# How an electron at rest hides inside the diamagnetic term

The diamagnetic energy $e^2A^2/2m$ comes from the negative-energy states of the Dirac equation, and its derivation treats the bound electron as being at rest. Dropping that assumption multiplies the term for a 1s electron by $1-\tfrac56(Z\alpha_{\rm fs})^2$ to first order. Here this factor is derived and evaluated for the carbon K shell.

## Premises and conventions

- SI units are used. The electron has charge $-e$ with $e>0$, $\alpha_{\rm fs}$ is the fine-structure constant, and $\zeta=Z\alpha_{\rm fs}$.
- The atom is a model: each K electron moves independently in the unscreened Coulomb potential $V$ of a point nucleus.
- The vector potential $A$ is uniform across the shell and points along $z$.

The Hamiltonian and the perturbation are

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V,\qquad W=ec\,\alpha_zA .$$

The negative-energy states contribute

$$\Delta E_-=e^2A^2c^2\sum_{n\in -}\frac{w_n}{\Delta_n},\qquad w_n=|\langle n|\alpha_z|0\rangle|^2,\quad \Delta_n=E_0-E_n .$$

Every $\Delta_n$ here is positive, so $\Delta E_-$ is positive. If the negative-energy states are filled, the K electron blocks transitions from them into its own state. Removing the vacuum term $-|W_{n0}|^2/(E_0-E_n)$ gives the same positive contribution. A no-pair sum omits these states and therefore lacks the term.

## Where the assumption enters

Because $H|0\rangle=E_0|0\rangle$, and because $\alpha_z$ commutes with $V$ and anticommutes with $\beta$, $\alpha_x$ and $\alpha_y$,

$$(E_0-H)\,\alpha_z|0\rangle=[\alpha_z,H]|0\rangle=2\alpha_z\left[\beta mc^2+c(\alpha_xp_x+\alpha_yp_y)\right]|0\rangle .$$

For an electron at rest, $\beta|0\rangle=|0\rangle$ and $\mathbf p|0\rangle=0$. The right side is then $2mc^2\alpha_z|0\rangle$. This one assumption does two jobs:

1. It places $\alpha_z|0\rangle$ entirely among the negative-energy states, so closure gives $\sum_{n\in-}w_n=\langle\alpha_z^2\rangle=1$.
2. It sets every contributing denominator to $2mc^2$.

The result is $\Delta E_-=e^2A^2c^2/(2mc^2)=e^2A^2/2m$.

## The first correction

Let the electron move, and write $g_n=\Delta_n/(2mc^2)$. The identity

$$\frac1{g_n}=2-g_n+\frac{(g_n-1)^2}{g_n}$$

turns the sum into two moments and a remainder:

$$\Delta E_-=\frac{e^2A^2}{2m}\left[2M_0-M_1+\rho\right],\qquad M_0=\sum_{n\in-}w_n,\quad M_1=\sum_{n\in-}w_ng_n .$$

**Total weight.** To leading order, the lower components of a positive-energy state are $\boldsymbol\sigma\cdot\mathbf p\,\varphi/(2mc)$, where $\varphi$ denotes its upper components. Hence

$$\langle n|\alpha_z|0\rangle=\frac{\langle\varphi_n|\sigma_z\,\boldsymbol\sigma\cdot\mathbf p+\boldsymbol\sigma\cdot\mathbf p\,\sigma_z|\varphi_0\rangle}{2mc}=\frac{\langle\varphi_n|p_z|\varphi_0\rangle}{mc}.$$

The positive-energy states thus take the weight $\langle p_z^2\rangle/(m^2c^2)$. For 1s, $\langle p^2\rangle=\zeta^2m^2c^2$ and one third belongs to $z$, so

$$M_0=1-\frac{\zeta^2}{3}.$$

**Mean gap.** Multiplying the commutator equation by $\langle0|\alpha_z$ gives the first moment over all states:

$$\langle\beta\rangle+\frac{\langle\alpha_xp_x+\alpha_yp_y\rangle}{mc}.$$

The 1s energy is $E_0=\gamma mc^2$ with $\gamma=\sqrt{1-\zeta^2}$. The Hellmann–Feynman theorem gives $\langle\beta\rangle=\gamma$ from the derivative with respect to $m$, and $\langle V\rangle=-mc^2\zeta^2/\gamma$ from the derivative with respect to $\zeta$. What remains of $E_0$ is $c\langle\boldsymbol\alpha\cdot\mathbf p\rangle=mc^2\zeta^2/\gamma$. A state with $j=1/2$ has no rank-2 expectation value, so the $x$ and $y$ parts supply two thirds of this:

$$\gamma+\frac{2\zeta^2}{3\gamma}=1+\frac{\zeta^2}{6}+O(\zeta^4).$$

The positive-energy part of this moment combines weights of order $\zeta^2$ with energy differences of order $\zeta^2mc^2$. It does not affect order $\zeta^2$, and $M_1=1+\zeta^2/6$.

**Remainder.** The second moment of $g-1$ over all states follows from squaring the operator in the commutator equation after subtracting $2mc^2$:

$$2(1-\langle\beta\rangle)+\frac{\langle p_x^2+p_y^2\rangle}{m^2c^2}-\frac{2\langle\alpha_xp_x+\alpha_yp_y\rangle}{mc}=\zeta^2\left(1+\frac23-\frac43\right)=\frac{\zeta^2}{3}$$

to leading order. Positive-energy states have $g_n-1\approx-1$ and weight $\zeta^2/3$, so they account for all of it. The remainder $\rho$ therefore starts beyond order $\zeta^2$.

Combining the moments gives

$$\boxed{\Delta E_-=\frac{e^2A^2}{2m}\left[1-\frac56\zeta^2+\cdots\right]}$$

Of the reduction, $\zeta^2/3$ is weight lost to positive-energy states, and $\zeta^2/2$ comes from gaps that are larger than $2mc^2$ on average.

## A check with a free electron

For a free electron, uniform $A$ changes $E(\mathbf p)$ to $E(\mathbf p+e\mathbf A)$. The coefficient of $e^2A^2$ is half the curvature of $E=\sqrt{m^2c^4+p^2c^2}$:

$$\frac12\frac{\partial^2E}{\partial p_z^2}=\frac1{2m}\left[1-\frac{p^2+2p_z^2}{2m^2c^2}+\cdots\right].$$

Averaging over the 1s momentum distribution replaces $p_z^2$ by $p^2/3$ and $p^2$ by $\zeta^2m^2c^2$. The correction is again $-\tfrac56\zeta^2$.

Compared with the full free-electron coefficient, the first-order form $1-\tfrac56(p/mc)^2$ falls increasingly too low as the momentum grows. Both are plotted in units of $e^2A^2/2m$ and averaged over the directions of $\mathbf p$ at fixed magnitude. The vertical line marks the root-mean-square 1s momentum $p=\zeta mc$ for carbon, $Z=$ 6, where the two curves are nearly indistinguishable.

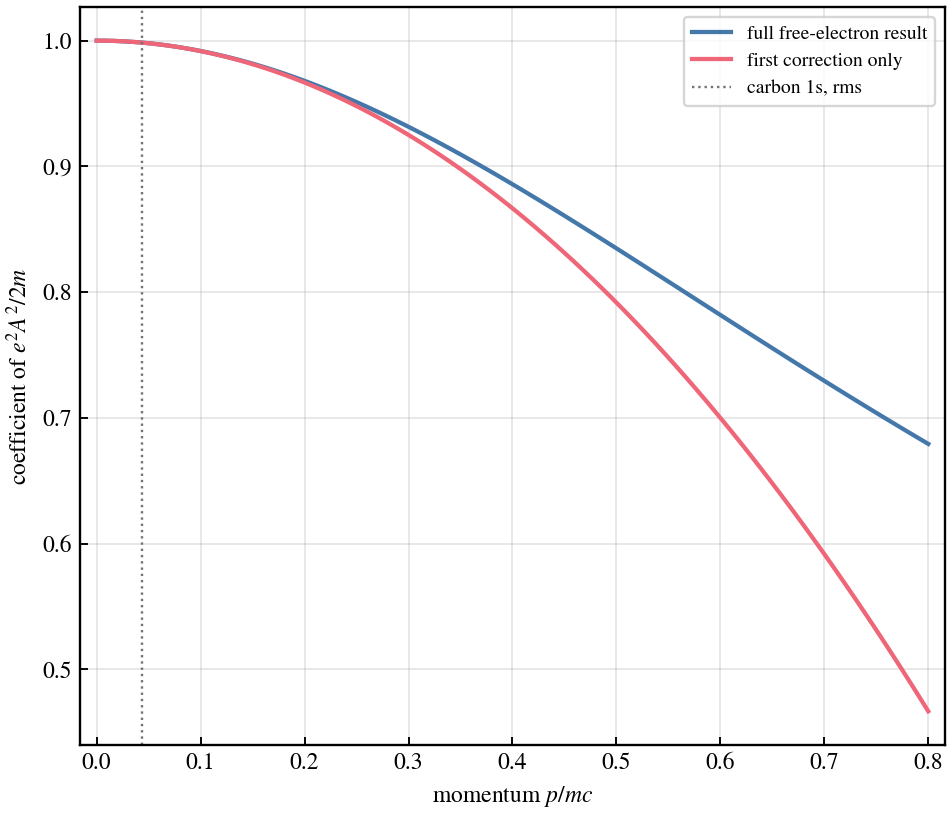

## Size for the carbon K shell

In Rayleigh scattering the photon is absorbed first or emitted first, so $1/\Delta_n$ becomes

$$\frac12\left[\frac1{\Delta_n+\hbar\omega}+\frac1{\Delta_n-\hbar\omega}\right]=\frac{\Delta_n}{\Delta_n^2-(\hbar\omega)^2}.$$

The linear shifts cancel. The first photon-energy correction is $+(\hbar\omega/2mc^2)^2$ within the uniform-field model.

The Thomson limit is taken here as the negative-energy part of the amplitude in a uniform field; the positive-energy sum is a separate contribution and is not included. For real linear polarisations $\boldsymbol\epsilon$ and $\boldsymbol\epsilon'$, the filled K shell then gives

$$f_K=-2r_e\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'\left[1-\frac56\zeta^2+\left(\frac{\hbar\omega}{2mc^2}\right)^2\right],\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.$$

Take $Z=$ 6 and a photon energy of 2000 eV. The photon wavenumber times the shell radius $\hbar/(\zeta mc)$ is 0.0894, which is below one tenth. With $\zeta=$ 0.0438, the relative corrections are:

| Source | Expression | Value |
|---|---|---|
| Weight lost to positive-energy states | $-\zeta^2/3$ | −6.39 × 10⁻⁴ |
| Gaps above $2mc^2$ | $-\zeta^2/2$ | −9.59 × 10⁻⁴ |
| **Electron motion, total** | $-5\zeta^2/6$ | **−0.00160** |
| Photon energy in the denominators | $+(\hbar\omega/2mc^2)^2$ | +3.83 × 10⁻⁶ |

Electron motion lowers the Thomson amplitude by 0.160 %. The photon-energy term is less than one hundredth of that.

In units of $-r_e\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'$, with $r_e=$ 2.82 fm, the two K electrons count as 1.9968 electrons instead of 2. These values belong to the unscreened model. At this order the correction scales as $Z^2$, so doubling the nuclear charge makes it four times as large.